BUILT-IN FIELD OF A PERIODIC POLAR MULTIPLE QUANTUM WELL: LIMITS AND SCALING
Solution key

PROBLEM

A periodic stack has wells of width L_w and barriers of width L_b. Its layers are uniform, their interfaces are planar and sharp, and there is no free charge. The net voltage across each period is zero.

The z axis points along the growth direction, which is the +c direction of the crystal. F denotes the z component of the electric field, and P that of the polarisation at zero field, with spontaneous and piezoelectric parts included. Each layer responds linearly, D = εF + P, where ε is the absolute permittivity along z. Write ΔP = P_b − P_w, and treat ΔP, the widths and the permittivities as independent parameters.

(a) Find both fields.
(b) Reduce them to dimensionless form.
(c) Derive the limits with their leading corrections.
(d) Locate the crossovers.
(e) Find how the voltage across a well scales, including at fixed period.
(f) Evaluate the results for In0.25Ga0.75N wells with GaN barriers of 6 nm.

SOLUTION

(a) The fields

Without free charge, Gauss's law makes D equal on the two sides of each interface:

ε_w F_w + P_w = ε_b F_b + P_b.

Zero voltage per period requires

F_w L_w + F_b L_b = 0, so F_b = −F_w L_w/L_b.

Substitution in the first condition gives F_w (ε_w + ε_b L_w/L_b) = ΔP. Hence

F_w = ΔP L_b/(ε_w L_b + ε_b L_w),
F_b = −ΔP L_w/(ε_w L_b + ε_b L_w).

The well field has the sign of ΔP, and the barrier field has the opposite sign.

(b) Dimensional analysis

The six quantities F_w, ΔP, ε_w, ε_b, L_w and L_b are built from three independent dimensions: charge, voltage and length. They therefore form three independent dimensionless groups, for which one may take

ε_w F_w/ΔP, ε_b/ε_w and L_w/L_b.

The solution in (a) contains the last two groups only through their product

s = ε_b L_w/(ε_w L_b).

In terms of s,

F_w = (ΔP/ε_w) · 1/(1 + s),
F_b = −(ΔP/ε_b) · s/(1 + s).

Multiplying both widths by the same factor leaves s and both fields unchanged. Multiplying ΔP by a factor multiplies both fields by that factor, so ΔP has no crossover of its own.

(c) Limits and leading corrections

Small s. The identity

1/(1 + s) = 1 − s + s²/(1 + s)

gives F_w ≈ (ΔP/ε_w)(1 − s). The leading term is the field of a well between infinitely wide barriers.

Large s. The identity

1/(1 + s) = 1/s − 1/s² + 1/[s²(1 + s)]

gives F_w ≈ [ΔP L_b/(ε_b L_w)](1 − 1/s). The leading term no longer contains ε_w.

With the other parameters fixed, each parameter leads to these regimes as follows.

Parameter | when small | when large
L_w | small s | large s
L_b | large s | small s
ε_b | small s | large s
ε_w | large s | small s

Define the relative error as (approximation − F_w)/F_w, for ΔP ≠ 0. Multiplying each approximation by (1 + s) and subtracting 1 gives:

Approximation | relative error
small s, leading term | s
small s, with correction | −s²
large s, leading term | 1/s
large s, with correction | −1/s²

For a tolerance t < 1 on the magnitude of this error, the small-s leading term requires s ≤ t, and the corrected form requires s ≤ √t. On the other side the conditions are s ≥ 1/t and s ≥ 1/√t.

(d) Crossovers

The two leading terms are equal at s = 1, where F_w is half of ΔP/ε_w. Solving s = 1 for each parameter in turn gives

L_w* = ε_w L_b/ε_b,
L_b* = ε_b L_w/ε_w,
ε_b* = ε_w L_b/L_w,
ε_w* = ε_b L_w/L_b.

The local power-law exponents show the same change of regime:

∂ln|F_w|/∂ln L_b = s/(1 + s),
∂ln|F_w|/∂ln L_w = ∂ln|F_w|/∂ln ε_b = −s/(1 + s),
∂ln|F_w|/∂ln ε_w = −1/(1 + s).

At s = 1 each exponent has magnitude 1/2. As L_b grows from zero, its exponent falls from 1 towards 0.

The scaled well field ε_w F_w/ΔP is plotted against s on logarithmic axes, together with the leading terms for small and large s. The full result approaches one leading term at each end and lies below both throughout. The leading terms cross at s = 1, where the full result is half their common value.

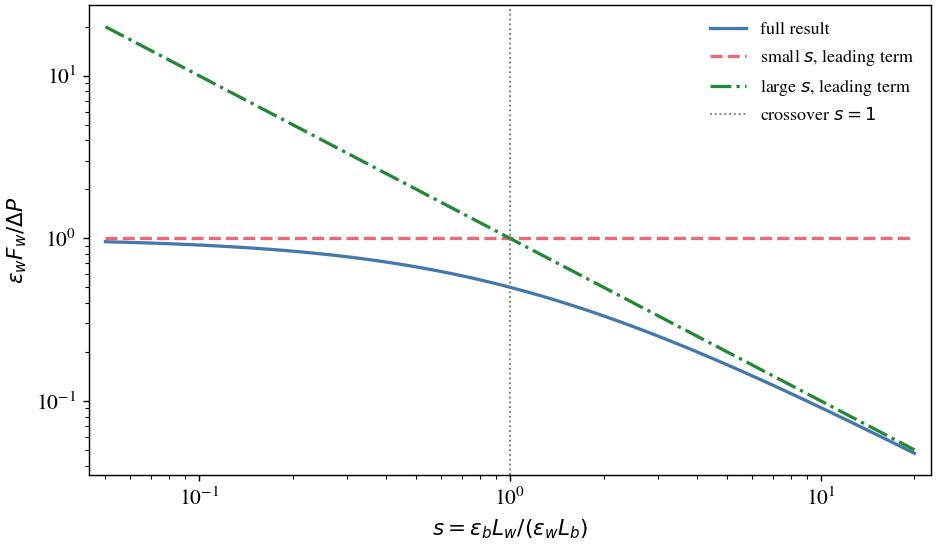

(e) Voltage across a well

Let V_w = F_w L_w. Then

V_w = ΔP/(ε_w/L_w + ε_b/L_b).

For narrow wells V_w ≈ (ΔP L_w/ε_w)(1 − s), which grows in proportion to L_w at leading order. For wide wells V_w ≈ (ΔP L_b/ε_b)(1 − 1/s), which tends to a constant. A wider well thus has a smaller field but a larger voltage magnitude.

Now fix the period Λ = L_w + L_b. The voltage vanishes when either width tends to zero, so its magnitude has a maximum between these ends. The Cauchy–Schwarz inequality gives

(ε_w/L_w + ε_b/L_b)(L_w + L_b) ≥ (√ε_w + √ε_b)²,

with equality at L_w/L_b = √(ε_w/ε_b). Therefore

|V_w|max = |ΔP| Λ/(√ε_w + √ε_b)².

The greatest voltage is proportional to the period.

(f) Numbers

Inputs. For the barrier, the compiled static dielectric constant of GaN parallel to c is 10.4 at 300 K (Ioffe Institute). It is used as ε_b/ε₀. The remaining inputs are assumed: a well width of 3 nm, ε_w/ε₀ = 11.5, and P_w − P_b = 0.035 C/m², so that ΔP is negative. The results below are those of this model.

Quantity | value
s | 0.452
ΔP/ε_w | −0.344 V/nm
F_w | −0.237 V/nm
F_b | 0.118 V/nm
V_w | −0.710 V

The negative F_w points against the growth direction. The electron's electrostatic energy −eφ changes by eV_w = −0.710 eV from the lower to the upper face of the well.

Position relative to the crossovers. Each entry varies one parameter and holds the others at their model values.

Parameter | crossover value
L_w* | 6.63 nm
L_b* | 2.71 nm
ε_b*/ε₀ | 23
ε_w*/ε₀ | 5.20

Since s < 1, the structure lies on the wide-barrier side. The leading term ΔP/ε_w overestimates the field magnitude by 45.2 %. The corrected form underestimates it by 20.4 %.

Range of the limiting forms. Take t = 0.05. At the model's well width, the leading wide-barrier form requires L_b ≥ L_b*/t = 54.3 nm. The corrected form requires L_b ≥ L_b*/√t = 12.1 nm. At the given barrier width, the corrected wide-well form requires L_w ≥ L_w*/√t = 29.7 nm.

Change of barrier width. The local exponent of |F_w| in L_b is 0.311. Doubling L_b alone halves s and multiplies F_w by (1 + s)/(1 + s/2) = 1.18. Doubling both widths leaves F_w unchanged and doubles V_w.

Fixed period. For Λ = 9 nm, the greatest voltage magnitude is 0.813 V, reached at L_w = 4.61 nm.